# How do I extract the heat and entropy of solution of phosphorus in silicon from solubility data?

Phosphorus-implanted silicon is annealed until the dissolved P is in equilibrium with SiP precipitates. I have these concentrations of dissolved P, made up for the exercise and rounded to two figures:

| $T$ (K) | $C_s$ (cm⁻³) |
|---|---|
| 1050 | 1.7 × 10²⁰ |
| 1100 | 2.5 × 10²⁰ |
| 1150 | 3.0 × 10²⁰ |
| 1200 | 4.3 × 10²⁰ |
| 1250 | 5.3 × 10²⁰ |

Each $\ln C_s$ has an independent error of zero mean and standard deviation $\sigma$ = 0.05. What heat and entropy of solution follow, and with what errors? How well can I predict the solubility at 1000 K? And what if all concentrations read high by a factor $f$ = 1.1, or the thermometer reads $\delta T$ = 5 K high?

## Answer

**The model**

Take dissolved P to be a single species, randomly distributed over lattice sites of assumed density $N_{\rm site}$ = 5 × 10²² cm⁻³. Its free energy per atom without the mixing term, $g_P$, is taken to be independent of concentration; this premise excludes clustering and a concentration-dependent Fermi level. The precipitate is stoichiometric SiP with free energy $g_{SiP}$ per formula unit and no interface or strain energy. The pressure is fixed.

With $n_P$ phosphorus atoms, $n_{Si}$ silicon atoms of free energy $g_{Si}$ each, and $x=n_P/(n_P+n_{Si})$, the solution has

$$G=n_Pg_P+n_{Si}g_{Si}+kT\,[n_P\ln x+n_{Si}\ln(1-x)],$$

where $k$ is Boltzmann's constant. Differentiation gives

$$\mu_P=g_P+kT\ln x,\qquad \mu_{Si}=g_{Si}+kT\ln(1-x).$$

Equilibrium with the precipitate requires $\mu_P+\mu_{Si}=g_{SiP}$, so

$$x(1-x)=e^{-\Delta g/kT},\qquad \Delta g=g_P+g_{Si}-g_{SiP}=\Delta H-T\Delta S. \tag{1}$$

Here $\Delta H$ is the heat absorbed and $\Delta S$ the non-configurational entropy gained per P atom dissolved. Both are taken to be constant over all temperatures considered.

For $x\ll1$, the host pins $\mu_{Si}$ at $g_{Si}$, and the precipitate then pins $\mu_P$ at $g_{SiP}-g_{Si}$. With $C_s=xN_{\rm site}$, equation (1) becomes the van 't Hoff solvus

$$\boxed{C_s=N_{\rm site}\,e^{\Delta S/k}\,e^{-\Delta H/kT}} \tag{2}$$

so $\ln C_s$ against $1/T$ has slope $-\Delta H/k$.

**Inverting the data**

Put $y=\ln(C_s/N_{\rm site})$, $\beta=1/kT$ and $s=\Delta S/k$, which turns (2) into $y=s-\beta\,\Delta H$. Let a bar denote the mean over the $n=5$ points, and define $u_i=\beta_i-\bar\beta$ and $D=\sum u_i^2$. Minimising $\sum(y_i-s+\beta_i\Delta H)^2$ gives

$$\Delta H=-\frac1D\sum u_iy_i,\qquad s=\bar y+\bar\beta\,\Delta H. \tag{3}$$

The table yields $\bar\beta$ = 10.13 eV⁻¹, $D$ = 1.96 eV⁻² and $\bar y$ = −5.080.

**Random errors**

The estimates (3) are linear in the $y_i$, so $\operatorname{Var}\Delta H=\sigma^2\sum u_i^2/D^2$. Because $\sum u_i=0$, the mean $\bar y$, whose variance is $\sigma^2/n$, is uncorrelated with $\Delta H$. Hence

$$\sigma_H^2=\frac{\sigma^2}{D},\qquad \sigma_s^2=\sigma^2\left(\frac1n+\frac{\bar\beta^2}{D}\right),\qquad \operatorname{Cov}(s,\Delta H)=\frac{\sigma^2\bar\beta}{D}.$$

The model's parameters for these data, with one standard deviation, are

> $\Delta H$ = 0.638 ± 0.036 eV and $\Delta S/k$ = 1.38 ± 0.36.

The squared residuals, summed and divided by $\sigma^2$, give $\chi^2$ = 3.0, against an expectation value of $n-2=3$.

The correlation coefficient of the two estimates is $\bar\beta/\sqrt{\bar\beta^2+D/n}$ = 0.998. The entropy is the intercept at $\beta=0$, so an error in $\Delta H$ enters it multiplied by the lever arm $\bar\beta$.

**Predicting the solubility**

At another inverse temperature $\beta_0$, the fitted $y_0=s-\beta_0\Delta H$ has variance

$$\sigma_s^2+\beta_0^2\sigma_H^2-2\beta_0\operatorname{Cov}(s,\Delta H)=\sigma^2\left[\frac1n+\frac{(\beta_0-\bar\beta)^2}{D}\right].$$

At 1000 K this gives $C_s$ = 1.21 × 10²⁰ cm⁻³, with a standard deviation of 0.057 in $\ln C_s$. Dropping the covariance would give 0.55, an overestimate by a factor of 9.6.

How fast does the fitted solubility lose precision away from the measured temperatures? The plot shows the data and the fitted solvus (2) against $\beta$, with curves one standard deviation (s.d.) of the fitted $\ln C_s$ above and below it, for $\sigma$ = 0.05. This deviation is smallest, 0.022, at the centre of the data, $\bar\beta$ = 10.13 eV⁻¹, and grows on either side, reaching 0.057 at the prediction for 1000 K, where $\beta_0$ = 11.60 eV⁻¹.

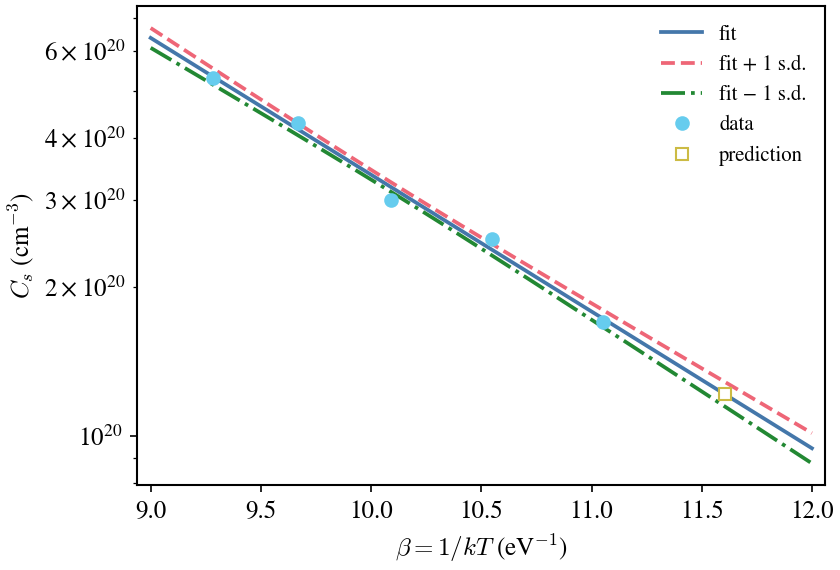

**Systematic errors**

By (3), shifts $\delta y_i$ in the data change the estimates by

$$\delta(\Delta H)=-\frac1D\sum u_i\,\delta y_i,\qquad \delta s=\overline{\delta y}+\bar\beta\,\delta(\Delta H). \tag{4}$$

*Concentration scale.* A common factor $f$ gives $\delta y_i=\ln f$. This leaves $\Delta H$ unchanged and raises $s$ by $\ln f$ = 0.095. Choosing $N_{\rm site}$ too small by the factor $f$ has the same effect, since (2) contains it in the product $N_{\rm site}e^s$.

*Thermometer offset.* If the readings are high by $\delta T$, the true inverse temperatures are $\beta_i+k\,\delta T\,\beta_i^2$ to first order in $\delta T/T$. Relative to the line drawn against the readings, $\delta y_i=-\Delta H\,k\,\delta T\,\beta_i^2$. Using $\sum u_i\beta_i^2=2\bar\beta D+\sum u_i^3$ in (4),

$$\delta(\Delta H)=\Delta H\,k\,\delta T\left(2\bar\beta+\frac{\sum u_i^3}{D}\right),\qquad \delta s=\bar\beta\,\delta(\Delta H)-\Delta H\,k\,\delta T\,\overline{\beta^2}.$$

Your offset therefore raises the fitted $\Delta H$ by 5.6 meV and $s$ by 0.028.

*Dilute limit.* The largest site fraction in the table is 0.0106. Fitting (1) in place of (2) amounts to $\delta y_i=\ln(1-x_i)$, which by (4) changes $\Delta H$ by −4.1 meV and $s$ by −0.048.

The thermometer offset and the dilute limit each move $\Delta H$ by less than a fifth of its random error of 36 meV.